\section*{Leachable impurity fraction after Scheil freezing to a eutectic}

\subsection*{Conventions and premises}

A charge of silicon of mass $M$ that contains one impurity is frozen from the melt and then leached with acid. Every concentration is a mass fraction of the impurity, and every fraction of the charge is a fraction by mass, so no density enters the balances. The progress of freezing is measured by the liquid fraction $g$, the mass of the remaining liquid divided by $M$, which starts at 1 and decreases. The concentration of the liquid is $C_L(g)$, and that of the solid being deposited at the same moment is $C_S(g)$. The premises are the following.

\begin{enumerate}
\item[(P1)] The charge is a closed binary system during freezing. It starts wholly liquid at the concentration $C_0$, which lies on the silicon side of the eutectic concentration $C_e$: $0<C_0<C_e<1$.
\item[(P2)] The melt is mixed: at each moment all remaining liquid has the same concentration $C_L$.
\item[(P3)] While $C_L<C_e$, a single solid phase forms, called primary silicon. It is deposited with $C_S=kC_L$, where the segregation coefficient $k$ is a constant and $0<k<1$.
\item[(P4)] There is no diffusion in the solid and no remelting, so each layer keeps the concentration with which it was deposited.
\item[(P5)] When $C_L$ reaches $C_e$, all remaining liquid freezes as a eutectic aggregate. The word eutectic denotes this whole aggregate, including the silicon that crystallises within it.
\item[(P6)] The acid removes all of the eutectic and none of the primary silicon. The solid that remains is called the product.
\end{enumerate}

\subsection*{Statement}

Under (P1)--(P6) the last liquid, which becomes the eutectic, makes up the fraction
\begin{equation}
f=\left(\frac{C_0}{C_e}\right)^{1/(1-k)}
\label{eq:f}
\end{equation}
of the charge. The fraction of the impurity that the acid removes, called the leachable fraction, is
\begin{equation}
\Lambda=f^{k}=\left(\frac{C_0}{C_e}\right)^{k/(1-k)},
\label{eq:leach}
\end{equation}
and the fraction of the impurity that stays in the product is
\begin{equation}
R=1-f^{k}.
\label{eq:retained}
\end{equation}
The product has the mass $(1-f)M$ and the mean concentration
\begin{equation}
\bar C=C_0\,\frac{1-f^{k}}{1-f},
\label{eq:mean}
\end{equation}
which obeys
\begin{equation}
kC_0<\bar C<\min\left(C_0,\;kC_e\right).
\label{eq:bounds}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: the impurity balance.}
Consider a moment at which the liquid fraction is $g$ and the eutectic has not begun to form. By (P2) the liquid holds the impurity mass $MgC_L(g)$. The layer of solid that formed while the liquid fraction fell through an interval $dg'$ at an earlier value $g'$ has the mass $M\,dg'$. By (P3) it was deposited at the concentration $kC_L(g')$, and by (P4) it still has that concentration. By (P1) the impurity in the liquid and that in all the layers add up to $MC_0$. Division by $M$ gives
\begin{equation}
g\,C_L(g)+\int_g^1 k\,C_L(g')\,dg'=C_0 .
\label{eq:balance}
\end{equation}

\paragraph{Step 2: the differential form.}
A mass fraction is bounded, so the integral in \eqref{eq:balance} is a continuous function of $g$. Equation \eqref{eq:balance} then makes $C_L$ continuous for $g>0$. The integral of a continuous function is differentiable, and hence, by the same equation, so is $C_L$. Since $g$ is the lower limit of the integral, differentiation gives
\begin{equation}
C_L+g\,\frac{dC_L}{dg}-kC_L=0 ,
\end{equation}
or, after division by $gC_L$,
\begin{equation}
\frac{d\ln C_L}{dg}=-\frac{1-k}{g}.
\label{eq:ode}
\end{equation}
The right side is negative because $k<1$. The liquid therefore grows richer in impurity as its amount decreases.

\paragraph{Step 3: the Scheil equation.}
Because $k$ is constant, \eqref{eq:ode} can be integrated directly from the initial state $g=1$, $C_L=C_0$:
\begin{equation}
\ln\frac{C_L(g)}{C_0}=-(1-k)\int_1^g\frac{dg'}{g'}=(k-1)\ln g .
\end{equation}
Taking the exponential and using (P3) gives the Scheil equation for the liquid and for the solid,
\begin{equation}
C_L(g)=C_0\,g^{\,k-1},\qquad C_S(g)=kC_0\,g^{\,k-1}.
\label{eq:scheil}
\end{equation}
The share of the total impurity that is still in the liquid is consequently
\begin{equation}
\frac{MgC_L(g)}{MC_0}=g^{k}.
\label{eq:share}
\end{equation}

\paragraph{Step 4: the end of primary freezing.}
The exponent $k-1$ is negative, so the function $C_0g^{k-1}$ rises continuously and strictly from $C_0$, without bound, as $g$ falls from 1 towards 0. Since $C_e>C_0$, it takes the value $C_e$ at one value $g=f$, and $0<f<1$. A eutectic thus forms for every initial concentration allowed by (P1), however small. The condition
\begin{equation}
C_0\,f^{\,k-1}=C_e
\label{eq:end}
\end{equation}
is equivalent to $f^{1-k}=C_0/C_e$, and raising both sides to the power $1/(1-k)$ gives \eqref{eq:f}. By (P5) primary freezing stops here, so \eqref{eq:scheil} and \eqref{eq:share} apply on the interval $f\le g\le 1$.

\paragraph{Step 5: the impurity removed.}
The last liquid has the mass $fM$ and the concentration $C_e$. By (P5) all of it becomes eutectic, and by (P4) it loses no impurity to the primary silicon afterwards. The eutectic therefore holds the impurity mass $fMC_e$, however this is divided among its phases. By (P6) this is the impurity that the acid removes. With \eqref{eq:end},
\begin{equation}
\Lambda=\frac{fMC_e}{MC_0}=f\cdot f^{\,k-1}=f^{k}.
\end{equation}
Inserting \eqref{eq:f} gives the second form in \eqref{eq:leach}.

\paragraph{Step 6: the impurity retained.}
By (P6) the product consists of all layers deposited between $g=1$ and $g=f$. Summing their impurity with \eqref{eq:scheil} gives
\begin{equation}
R=\frac{1}{C_0}\int_f^1 C_S(g)\,dg
=\int_f^1 k\,g^{\,k-1}\,dg
=\Big[g^{k}\Big]_f^1=1-f^{k},
\label{eq:sum}
\end{equation}
which is \eqref{eq:retained}. The two fractions, found separately, satisfy $\Lambda+R=1$, as (P1) requires. The product has the mass $(1-f)M$ and holds the impurity mass $RMC_0$. The quotient of the second by the first is \eqref{eq:mean}.

\paragraph{Step 7: the bounds.}
By \eqref{eq:sum}, $\bar C$ is the average of $C_S(g)$ over $f\le g\le 1$. On this interval $C_S$ is strictly monotonic, running from $kC_0$ in the first solid to $kC_e$ in the last primary solid. Its average lies strictly between these end values. Furthermore, $0<f<1$ and $k<1$ imply $f^k>f$, so that $1-f^k<1-f$, and \eqref{eq:mean} gives $\bar C<C_0$. Together these inequalities are \eqref{eq:bounds}, and the proof is complete.

\subsection*{Consequences}

\paragraph{Dependence on the feed and on the segregation coefficient.}
Define the positive numbers
\begin{equation}
L=\ln\frac{C_e}{C_0},\qquad x=\frac{kL}{1-k}.
\label{eq:Lx}
\end{equation}
Equations \eqref{eq:f}--\eqref{eq:retained} then read $f=e^{-L/(1-k)}$, $\Lambda=e^{-x}$ and $R=1-e^{-x}$. Differentiating $\ln\Lambda=-x$ at fixed $C_e$ gives
\begin{equation}
\frac{\partial\ln\Lambda}{\partial\ln C_0}=\frac{k}{1-k}>0,
\qquad
\frac{\partial\ln\Lambda}{\partial k}=-\frac{L}{(1-k)^2}<0 .
\end{equation}
A purer feed thus gives up a smaller share of its impurity to the acid, and so does a charge with a larger segregation coefficient.

\paragraph{Strong segregation.}
For $t>0$ one has $1-t<e^{-t}<1$. Integration from $t=0$ to $t=x$ gives
\begin{equation}
x-\frac{x^2}{2}<R<x,
\qquad\text{that is,}\qquad
0<\frac{x-R}{x}<\frac{x}{2}.
\label{eq:estimate}
\end{equation}
Hence $x$ is an upper estimate of the retained fraction, and it exceeds $R$ by less than the fraction $x/2$ of itself. For $k\to0$ at fixed $L$ one has $x\to0$, $x/k\to L$ and $f\to e^{-L}=C_0/C_e$. Equations \eqref{eq:estimate} and \eqref{eq:mean} then give
\begin{equation}
\lim_{k\to0}\frac{R}{k}=L,
\qquad
\lim_{k\to0}\frac{\bar C}{kC_0}=\frac{L}{1-C_0/C_e}.
\label{eq:limit}
\end{equation}
In this limit the mean concentration of the product exceeds that of the first solid by a factor fixed by the ratio $C_e/C_0$.

\paragraph{Location of the retained impurity.}
By \eqref{eq:share}, the solid formed down to the liquid fraction $g$ holds the share $1-g^k$ of the total impurity. Half of the retained impurity has therefore been deposited at the liquid fraction $g_h$ for which $1-g_h^k=(1-f^k)/2$. The other half lies in the primary silicon formed between $g_h$ and $f$, which is a share $\sigma$ of the product mass:
\begin{equation}
g_h=\left(\frac{1+f^{k}}{2}\right)^{1/k},
\qquad
\sigma=\frac{g_h-f}{1-f}.
\label{eq:half}
\end{equation}
Every layer of this later part is richer than every layer of the earlier part, and the two parts hold equal amounts of impurity. It follows that $\sigma<1/2$.

\paragraph{Incomplete removal of the eutectic.}
Let (P6) be replaced by the premise that the acid removes no primary silicon and leaves behind a share $\eta$ of the eutectic, with $0\le\eta\le1$ and with the mean concentration $C_e$. This residue adds the mass $\eta fM$ to the product and, by Step 5, the impurity mass $\eta f^kMC_0$. The mean concentration becomes
\begin{equation}
\bar C_\eta=C_0\,\frac{1-f^{k}+\eta f^{k}}{1-f+\eta f},
\label{eq:partial}
\end{equation}
which equals $\bar C$ at $\eta=0$ and $C_0$ at $\eta=1$. The residue carries as much impurity as all the primary silicon when $\eta f^k=1-f^k$, that is, at
\begin{equation}
\eta^{*}=\frac{R}{\Lambda}=f^{-k}-1 .
\label{eq:eta}
\end{equation}
This value lies within the allowed range of $\eta$ when $\Lambda\ge1/2$.

\subsection*{Numerical illustration: aluminium in metallurgical silicon}

Take a charge of 1000 kg of silicon with an aluminium content of $C_0$ = 0.5\,\% by mass, and treat it as a binary model system that obeys (P1)--(P6). The model has two assumed parameters: a constant segregation coefficient $k$ = 0.002 and a eutectic concentration $C_e$ = 90\,\% aluminium by mass. All figures below are results of this model.

Equation \eqref{eq:Lx} gives $L$ = 5.19, and \eqref{eq:f} gives a last liquid fraction $f$ = 0.550\,\%. The table follows the freezing down to that point by means of \eqref{eq:scheil} and \eqref{eq:share}; ppm denotes parts per million by mass.

\begin{center}
\begin{tabular}{rrrr}
\hline
$g$ (\%) & $C_L$ (\%) & $C_S$ (ppm) & aluminium in the liquid, $g^k$ (\%) \\
\hline
100.00 & 0.50 & 10.0 & 100.00 \\
50.00 & 1.00 & 20.0 & 99.86 \\
10.00 & 4.98 & 99.5 & 99.54 \\
1.00 & 49.54 & 990.8 & 99.08 \\
0.55 & 90.00 & 1800.0 & 98.96 \\
\hline
\end{tabular}
\end{center}

The last row is the start of eutectic freezing. By \eqref{eq:leach} and \eqref{eq:retained} the acid removes $\Lambda$ = 98.96\,\% of the aluminium and leaves $R$ = 1.04\,\%. The estimate $x$ exceeds $R$ by 0.519\,\% of $x$, within the bound $x/2$ = 0.520\,\% set by \eqref{eq:estimate}.

The charge contains 5.000 kg of aluminium. The eutectic weighs 5.498 kg and consists of 4.948 kg of aluminium and 0.550 kg of silicon. The product weighs 994.5 kg and retains 0.052 kg of aluminium. By \eqref{eq:mean} its mean concentration is $\bar C$ = 52.0 ppm, lower than that of the feed by a factor of 96.1. It is 5.20 times the concentration of the first solid, against 5.22 from the limit \eqref{eq:limit}.

The mean concentration $\bar C$ of the product is compared with its two bounds \eqref{eq:bounds} in the figure, where the feed concentration $C_0$ varies at fixed $k$ = 0.002 and $C_e$ = 90\,\%. For a dilute feed, $\bar C$ lies far below $C_0$ and exceeds the concentration $kC_0$ of the first solid by a factor of about $L$, which grows only logarithmically as the feed becomes purer. As $C_0$ approaches $C_e$, the bounds close in and $\bar C$ rises to $kC_e$ = 1800 ppm.

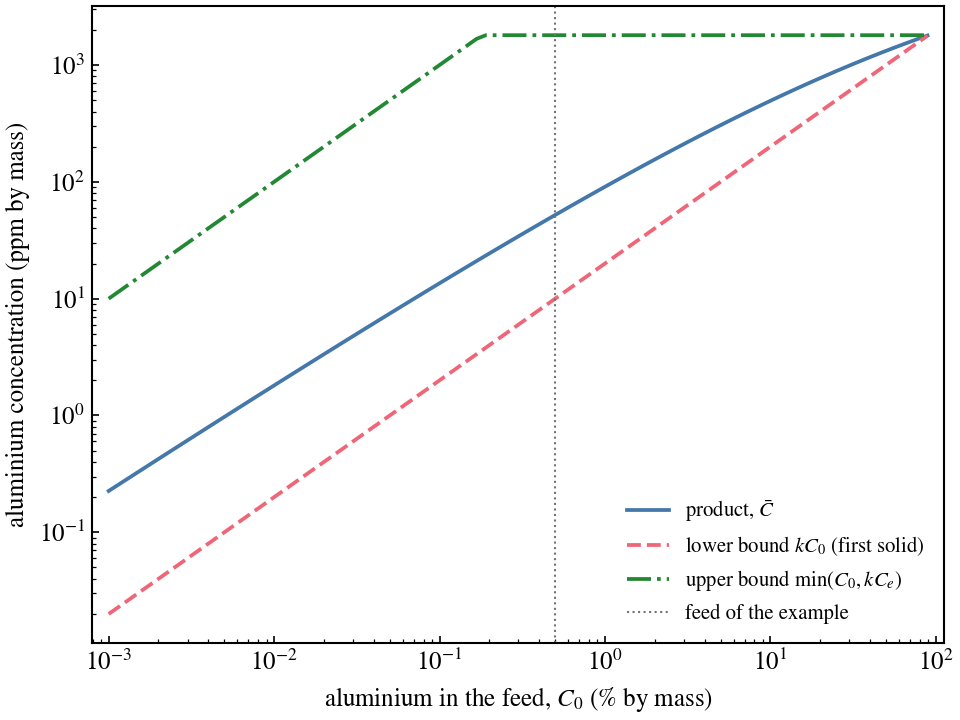

Equation \eqref{eq:half} gives $g_h$ = 7.47\,\%, so half of the retained aluminium lies in the last 6.95\,\% of the primary silicon to freeze. By \eqref{eq:eta}, a residue of $\eta^{*}$ = 1.05\,\% of the eutectic doubles the mass of aluminium in the product, and by \eqref{eq:partial} it raises the mean concentration from 52.0 ppm to 104 ppm.